# Interlayer field and compensating charge in a SrBi₂Ta₂O₉/HfO₂ gate stack

## Problem

A model stack consists of a metal gate, a SrBi₂Ta₂O₉ film of thickness $t_F$ = 200 nm, a HfO₂ buffer of thickness $t_i$ = 15 nm and a silicon substrate. Starting without polarisation or interface charge, it is programmed at $V$ = 6 V. Here $V$ is the voltage across the two layers, with work-function difference and band bending subtracted.

The readings below are made for the exercise and rounded, so the inferred parameters belong to the model. Charges and capacitances are per unit area. The errors are independent standard deviations; $V$ and the thicknesses are taken as error-free.

| Reading | Value | Error |
|---|---|---|
| Series capacitance $C_1$ of the two layers | 0.476 µF/cm² | 1 % |
| Capacitance $C_2$ of a like stack with twice the buffer thickness | 0.339 µF/cm² | 1 % |
| Gate charge $G$ at the end of the pulse, with $V$ still applied | 7.4 µC/cm² | 0.1 µC/cm² |
| Lowering $U$ of the flat-band voltage by the pulse | 1.45 V | 0.05 V |

(a) Derive the buffer field $E_i$ and the least interface charge that ensures $E_i\le E_{\max}$.

(b) Express the permittivities, the polarisation, the interface charge and $E_i$ through the readings.

(c) Propagate the errors and evaluate.

(d) For an assumed limit $E_{\max}$ = 2.5 MV/cm, decide whether compensation is compulsory.

## Solution

### (a) Field and charge bound

The layers are planar, uniform and free of volume charge. Fields and the switchable polarisation $P$ count positive from gate to substrate. The displacements are $D_F=P+\varepsilon_0\varepsilon_FE_F$ in the ferroelectric and $D_i=\varepsilon_0\varepsilon_iE_i$ in the buffer, with constant relative permittivities. A sheet charge $-Q$, supplied from the substrate, lies between the layers. No charge crosses the ferroelectric.

Gauss's law and the voltage sum give

$$D_i=D_F-Q,\qquad V=E_Ft_F+E_it_i .$$

Eliminating $E_F$ yields

$$E_i=\frac{P-Q+\varepsilon_0\varepsilon_FV/t_F}{\varepsilon_0(\varepsilon_i+\varepsilon_Ft_i/t_F)}. \tag{1}$$

Without trapping, $Q=0$, the field is

$$E_i^{(0)}=\frac{P+\varepsilon_0\varepsilon_FV/t_F}{\varepsilon_0(\varepsilon_i+\varepsilon_Ft_i/t_F)}. \tag{2}$$

For a programming state with given $P$ and $E_F$, Gauss's law turns $E_i\le E_{\max}$ into

$$Q\ge Q_{\min}=P+\varepsilon_0\varepsilon_FE_F-\varepsilon_0\varepsilon_iE_{\max}. \tag{3}$$

If $Q_{\min}>0$, a negative interface charge of at least this magnitude must oppose the positive bound charge $P$.

### (b) Inversion

We take $P$ and $Q$ as frozen during the capacitance and flat-band readings. Define $C_F=\varepsilon_0\varepsilon_F/t_F$, $C_i=\varepsilon_0\varepsilon_i/t_i$ and $r=C_1/C_2$. From $1/C_1=1/C_F+1/C_i$ and $1/C_2=1/C_F+2/C_i$,

$$C_i=\frac{C_1}{r-1},\qquad C_F=\frac{C_1}{2-r}.$$

These fix both permittivities. Positive values require $1<r<2$, which $r$ = 1.404 satisfies.

At flat band the substrate carries no charge, so $E_i=0$. By (1) this occurs at $V=-(P-Q)/C_F$, whence $P-Q=C_FU$. The flat-band shift thus measures the net charge and does not separate $P$ from $Q$.

With this relation, (1) becomes $D_i=C_1(V+U)$. The gate charge supplies the missing equation, $G=D_F$. Therefore

$$Q=G-C_1(V+U),\qquad P=Q+C_FU,$$

$$E_i=\frac{(r-1)(V+U)}{t_i},\qquad Q_{\min}=G-D_m,$$

where $D_m=\varepsilon_0\varepsilon_iE_{\max}$.

### (c) Errors

We work to first order in the errors, with $x_k=\delta C_k/C_k$ and $\delta r/r=x_1-x_2$. Differentiation gives

$$\frac{\delta\varepsilon_i}{\varepsilon_i}=\frac{rx_2-x_1}{r-1},\qquad \frac{\delta\varepsilon_F}{\varepsilon_F}=\frac{2x_1-rx_2}{2-r},$$

$$\frac{\delta E_i}{E_i}=\frac{\delta U}{V+U}+\frac{r(x_1-x_2)}{r-1},$$

$$\delta Q=\delta G-C_1\delta U-D_ix_1,$$

$$\delta P=\delta G+(C_F-C_1)\delta U+\left(\frac{2C_FU}{2-r}-D_i\right)x_1-\frac{rC_FU}{2-r}x_2,$$

$$\delta Q_{\min}=\delta G-D_m\frac{rx_2-x_1}{r-1}.$$

The readings are independent, so each variance is the sum of the squared contributions of $x_1$, $x_2$, $\delta G$ and $\delta U$.

| Parameter | Inferred value |
|---|---|
| $\varepsilon_F$ | 180 ± 7 |
| $\varepsilon_i$ | 20.0 ± 0.9 |
| $P$ | (5.01 ± 0.10) µC/cm² |
| $Q$ | (3.85 ± 0.11) µC/cm² |
| $E_i$ | (2.01 ± 0.10) MV/cm |

The denominator $r-1$ amplifies the capacitance errors into a relative error of 5.0 % in $E_i$, including the share of $U$. The charge $Q$ does not depend on $C_2$. The gate-charge reading contributes 91 % of the variance of $P$.

### (d) Compulsory compensation

The programmed state has $E_F=(V-E_it_i)/t_F$ = 149 kV/cm. For this state (3) gives

$Q_{\min}$ = (2.98 ± 0.21) µC/cm².

This is positive by more than ten standard deviations, so **compensation is compulsory**. At least 60 % of $P$ must be compensated, and the inferred charge compensates 77 %.

In the margin $Q-Q_{\min}=\varepsilon_0\varepsilon_i(E_{\max}-E_i)$ the reading $G$ cancels, so the errors of $Q$ and $Q_{\min}$ are correlated. We therefore compare the fields: $E_i$ lies 5.0 standard deviations below the limit.

Without trapping, the same $P$ and $V$ would give $E_i^{(0)}$ = 3.31 MV/cm by (2), above the limit. If $V$ is held fixed instead of $E_F$, (1) requires

$$Q\ge(C_F+C_i)\,t_i\,\bigl(E_i^{(0)}-E_{\max}\bigr),$$

which is 2.39 µC/cm². This bound lies below $Q_{\min}$ by $C_Ft_i(E_{\max}-E_i)$, because raising the buffer field to its limit at fixed $V$ takes the voltage $t_i(E_{\max}-E_i)$ away from the ferroelectric.

The interface charge $Q$ is varied in the figure, which shows the buffer field at $P$ = 5.01 µC/cm² with either $E_F$ = 149 kV/cm or $V$ = 6 V held fixed. The line for fixed $V$ falls to $E_{\max}$ at 2.39 µC/cm², the steeper line for fixed $E_F$ only at $Q_{\min}$ = 2.98 µC/cm². The two cross at the inferred state, $Q$ = 3.85 µC/cm², which satisfies both bounds.

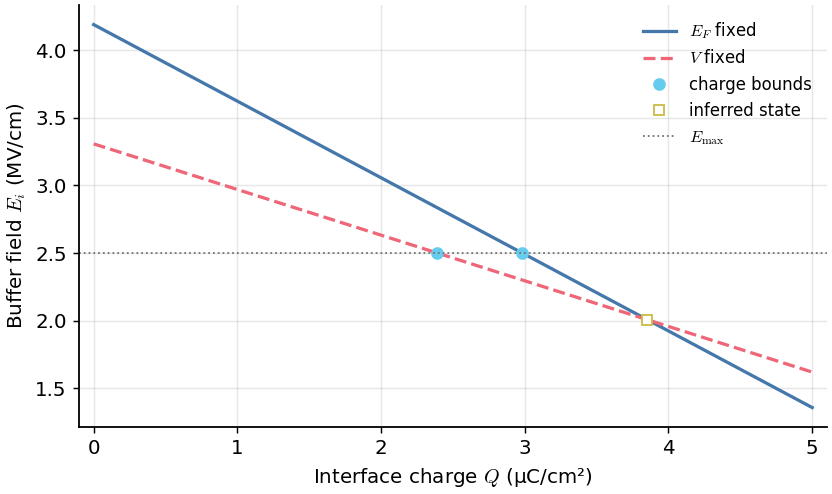

